Thermal entrance length of a hot-susceptor, cold-ceiling channel, inferred from six heat-flux readings

Student: The exercise has nitrogen at p = 200 mbar entering a wide horizontal channel of height H = 10 mm with speed U = 1 m/s. The gas arrives at the ceiling temperature, T_c = 300 K. From x = 0 onward the floor is a GaN-coated susceptor with its surface at T_s = 1300 K. There are N = 6 readings, made for the exercise and rounded as data are, of the heat flux q from the susceptor into the gas, with radiation already subtracted:

x (mm)    q (kW/m²)
10        21.2
20        14.5
40        10.5
80        7.6
140       5.9
200       5.7

Each has an independent relative error of standard deviation σ = 2 percent, rounding included. I am to find the conductivity λ of the gas, its thermal diffusivity a, and the entrance length beyond which the flux stays within ε = 1 percent of its final value. But how can these readings locate an effect smaller than their own error?

Lecturer: Through a model that ties the tail of the curve to its steep part. We assume an ideal gas with constant λ and constant specific heat c_p, in steady flow at uniform pressure. We prescribe plug flow: the mass flux G points along x and is the same everywhere. The gas absorbs no radiation, and we leave out reaction heat, viscous heating and conduction along x. With y the height above the susceptor, the energy balance is

G c_p ∂T/∂x = λ ∂²T/∂y².   (1)

The conditions are T = T_s at y = 0, T = T_c at y = H, and T = T_c at x = 0. Whatever we infer will be a parameter of this model.

Student: I object already. From ceiling to floor the temperature changes by a factor of 4.33, and so does the density. You can't use one speed and one diffusivity.

Lecturer: The density ρ does not appear in (1). Gas that expands speeds up, since its speed is G/ρ, and its diffusivity λ/(ρc_p) grows in the same proportion. Their ratio is G c_p/λ at every point, so we may quote both at the inlet. With the molecular mass m = 28 amu, the inlet density is ρ₀ = pm/(k_B T_c) = 0.225 kg/m³. Then G = ρ₀U, and by convention a = λ/(ρ₀c_p).

Now set ΔT = T_s − T_c, θ = (T − T_c)/ΔT, η = y/H and z = x/ℓ, where

ℓ = G c_p H²/(π²λ) = UH²/(π²a).   (2)

Equation (1) becomes π² ∂θ/∂z = ∂²θ/∂η².

Student: Far downstream that gives the linear profile θ = 1 − η. The difference from it vanishes at both walls, so it is a sum of modes sin(nπη) exp(−n²z).

Lecturer: And at the inlet the modes must cancel 1 − η, whose sine coefficients are 2∫₀¹ (1 − η) sin(nπη) dη = 2/(nπ). With sums over n running from 1 to infinity,

θ = 1 − η − Σ [2/(nπ)] sin(nπη) exp(−n²z).

Fourier's law, q = −λ ∂T/∂y at y = 0, gives for x > 0

q = q∞ f(z),   q∞ = λΔT/H,   f(z) = 1 + 2 Σ exp(−n²z).   (3)

Here q∞ is the flux of the linear profile, and the exponent is n²z = n²π²ax/(UH²). Every term of the sum decreases with z, so f − 1 passes through ε once. Keeping the first term, 2 exp(−z) = ε, we get the entrance length

x_ε = ℓ ln(2/ε) = [ln(2/ε)/π²] UH²/a.   (4)

For our tolerance that is 5.30 ℓ, or 0.54 UH²/a.

Student: You threw away infinitely many terms.

Lecturer: Solve f(z) = 1 + ε numerically with the higher terms included, and the root agrees with ln(2/ε) to better than one part in a million. So the task is to infer two numbers, q∞ and ℓ.

Student: Then I'll use the first three readings, where the flux changes most.

Lecturer: First apply Poisson's summation formula to (3). It gives

f(z) = √(π/z) [1 + 2 Σ exp(−π²n²/z)].   (5)

As z → 0 the bracket tends to 1, and

q → q∞ √(πℓ/x) = ΔT √(λ G c_p/(πx)).

The height H has dropped out. In this limit the readings fix the product q∞√ℓ, and any pair of values with that product fits equally well. You need a downstream reading to separate the two.

Student: So I take the last reading for q∞ and put the first into the limiting form. That gives ℓ ≈ (x₁/π)(q₁/q₆)² = 44.0 mm.

Lecturer: Use that as a starting value, and then let all six speak. Equal relative errors call for equal weights in the logarithm, so we minimise the sum of the squares of the residuals

r_i = ln[q_i/(q∞ f(x_i/ℓ))].

The response of ln q to ln q∞ is 1. Its response to ln ℓ is the sensitivity

s = −z f′(z)/f(z) = 2z Σ n² exp(−n²z)/f(z).   (6)

Writing s_i for its value at reading i, and summing over the readings, the conditions for a minimum are Σ r_i = 0 and Σ s_i r_i = 0. The first gives q∞ for any trial ℓ, as the geometric mean of q_i/f(x_i/ℓ). The second is then one equation for ℓ.

Student: Its root is ℓ = 46.4 mm, with q∞ = 5.49 kW/m². The fit looks like this:

x (mm)    fitted q (kW/m²)    r (percent)    s
10        20.96               1.1            0.500
20        14.82               -2.2           0.500
40        10.48               0.2            0.500
80        7.46                1.9            0.463
140       6.03                -2.1           0.269
200       5.64                1.1            0.113

I get χ² = Σ r_i²/σ² = 3.9, against an expected N − 2 = 4. So the scatter is consistent with the stated error, and I suppose ℓ is good to σ/√N.

Lecturer: Derive it before you suppose it. Let reading i carry a relative error e_i. To first order in the errors, the fitted ln q_i moves by δln q∞ + s_i δln ℓ. Least squares therefore fits a straight line to the points (s_i, e_i), with intercept δln q∞ and slope δln ℓ. Let ⟨s⟩ and ⟨e⟩ be the means over the readings, and put d_i = s_i − ⟨s⟩ and S = Σ d_i². Then

δln ℓ = Σ d_i e_i/S,   δln q∞ = ⟨e⟩ − ⟨s⟩ δln ℓ.   (7)

The e_i are independent with variance σ², so the relative standard error of ℓ is

σ_ℓ = σ/√S.   (8)

What counts is the spread of the sensitivities. Your first three readings have the same s to three decimals, which is why they cannot separate the parameters on their own.

Student: For all six, ⟨s⟩ = 0.391 and S = 0.133, so σ_ℓ = 5.5 percent. That is worse than any single reading.

Lecturer: It is, and a and x_ε inherit it, being proportional to 1/ℓ and to ℓ. For the other parameters note that Σ d_i = 0, which makes ⟨e⟩ and δln ℓ uncorrelated. A product P = q∞ℓᵏ has δln P = ⟨e⟩ + (k − ⟨s⟩) δln ℓ, so its relative standard error is

σ_P = σ √[1/N + (k − ⟨s⟩)²/S].   (9)

The conductivity is the case k = 0, and the specific heat is the case k = 1. With one standard error each, the model's parameters are

λ = q∞H/ΔT = 0.0549 ± 0.0013 W/(m K),

a = UH²/(π²ℓ) = 2.18 ± 0.12 cm²/s,

c_p = π²q∞ℓ/(GHΔT) = 1.12 ± 0.04 kJ/(kg K),

x_ε = 246 ± 13 mm.

Student: Something is wrong there. Since c_p = λ/(ρ₀a), I add 2.3 percent and 5.5 percent in quadrature and get 5.9 percent. Equation (9) claims 3.4 percent.

Lecturer: Adding in quadrature requires uncorrelated errors. By (7) the covariance of ln q∞ and ln ℓ is −⟨s⟩σ²/S, and their correlation coefficient is

−⟨s⟩/√(⟨s⟩² + S/N) = -0.93.

A fit that makes ℓ too long makes q∞ too small, and the errors partly cancel in the product. For k = 1/2, the combination q∞√ℓ that the upstream readings measure, (9) gives 1.0 percent.

Student: I still dislike that x_ε lies beyond the last sensor, where the fitted flux is 2.7 percent above q∞. Why not put a sensor at x_ε and look?

Lecturer: Because there s = 0.052. Even with q∞ known beforehand, that one reading would give ℓ with a first-order error of σ/s = 38 percent. Your six readings do better because they span the bend from the inverse square root to the plateau. The price is that x_ε rests on the form (3).

Look at the plot below, which shows your readings on logarithmic axes with the curve (3) for ℓ = 46.4 mm and q∞ = 5.49 kW/m². The first three follow the straight line of the upstream limit, which fixes only q∞√ℓ, while the last two lie where the curve has left that line and is levelling off toward q∞. The fit then carries us past the last sensor to x_ε = 246 mm.

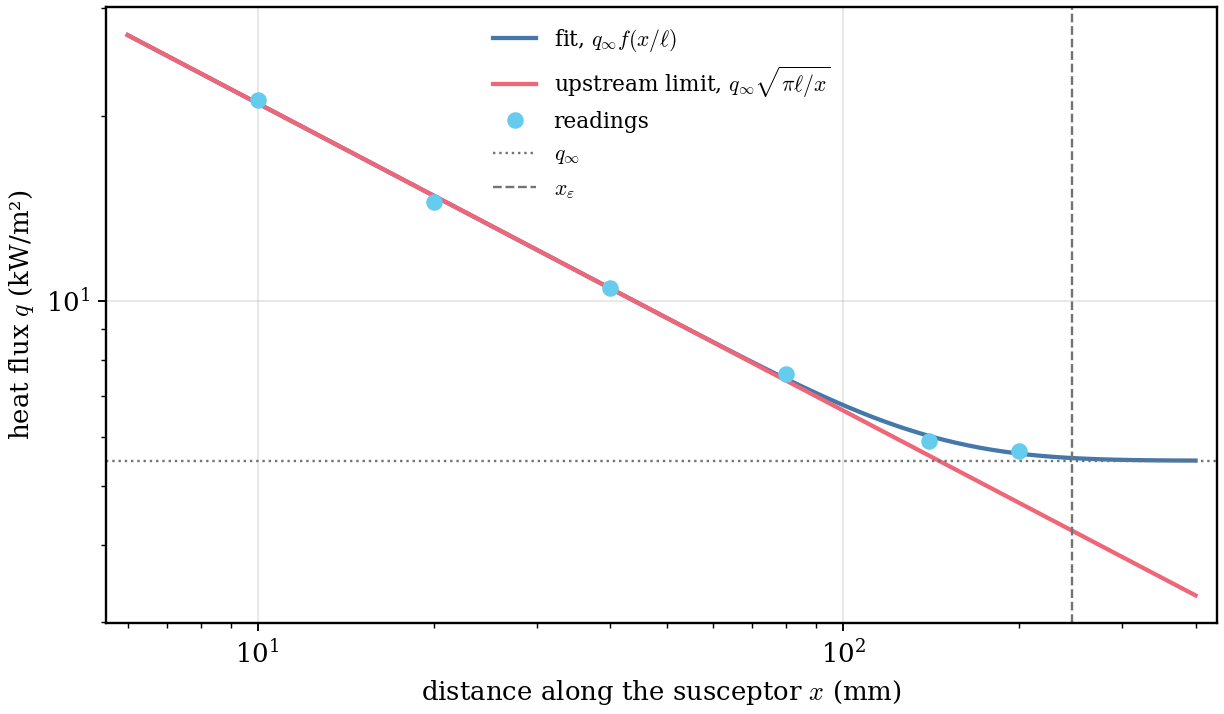

Student: Then how well could six sensors do, if I could put them anywhere?

Lecturer: Equation (3) shows that f decreases, so s > 0. Equation (5) shows that √z f increases, so s < 1/2. A sum of squared deviations is smallest when taken about the mean, hence S ≤ Σ (s_i − 1/4)² < N/16. By (8),

σ_ℓ > 4σ/√N = 3.3 percent.

You approach this bound with three sensors where s is near 1/2 and three far downstream where s is near 0. It is four times the error you supposed.

Student: All of that assumes independent errors. What if the sensors share a wrong calibration?

Lecturer: Equation (7) holds for any small e_i. A common gain error g means e_i = g for every reading. Since Σ d_i = 0, it leaves ℓ, a and x_ε unchanged, and it shifts λ and c_p by the fraction g. Likewise, the fit uses no value of H, U or ΔT, so errors in those do not reach x_ε. They enter in the conversions, adding δln H − δln ΔT to δln λ and δln U + 2 δln H to δln a.

Student: And if the radiation was subtracted wrongly?

Lecturer: A uniform leftover flux b gives e_i = b/q_i, which is largest downstream. Then (7) gives

δln ℓ = (b/S) Σ d_i/q_i.

A leftover of b = 0.1 kW/m² shortens the inferred entrance length by 2.8 percent. The bias equals the random error σ_ℓ when |b| = 0.20 kW/m². For scale, two black plates at our temperatures exchange σ_SB(T_s⁴ − T_c⁴) = 161 kW/m², where σ_SB is the Stefan–Boltzmann constant. To keep the bias below the random error, the subtraction must be right to 0.12 percent of that flux.

Student: One more objection. You left out conduction along x, and ℓ is just 4.6 times the channel height.

Lecturer: We can test that on the slowest mode, which governs the tail. Add λ ∂²T/∂x² to the right side of (1) and try a mode exp(−κx/ℓ) sin(πy/H). Using (2), you find

κ + [H/(πℓ)]² κ² = 1.

With the fitted ℓ the positive root is κ = 0.9953. The decay length ℓ/κ of this mode exceeds ℓ by 0.47 percent, which is less than a fifth of σ_ℓ.

Student: Then suppose a wafer begins at x_w = 100 mm and I want the flux within ε of q∞ over all of it. Should I lower the pressure?

Lecturer: Take λ and c_p to be independent of pressure, and read (2) and (4) together: x_ε is proportional to GH². Lowering the pressure at fixed mass flux raises U and a by the same factor and leaves x_ε where it was. In this channel you must reduce G, which is proportional to pU, to at most the fraction x_w/x_ε = 0.41 of its present value. At 200 mbar the largest inlet speed that meets your condition is 0.41 ± 0.02 m/s.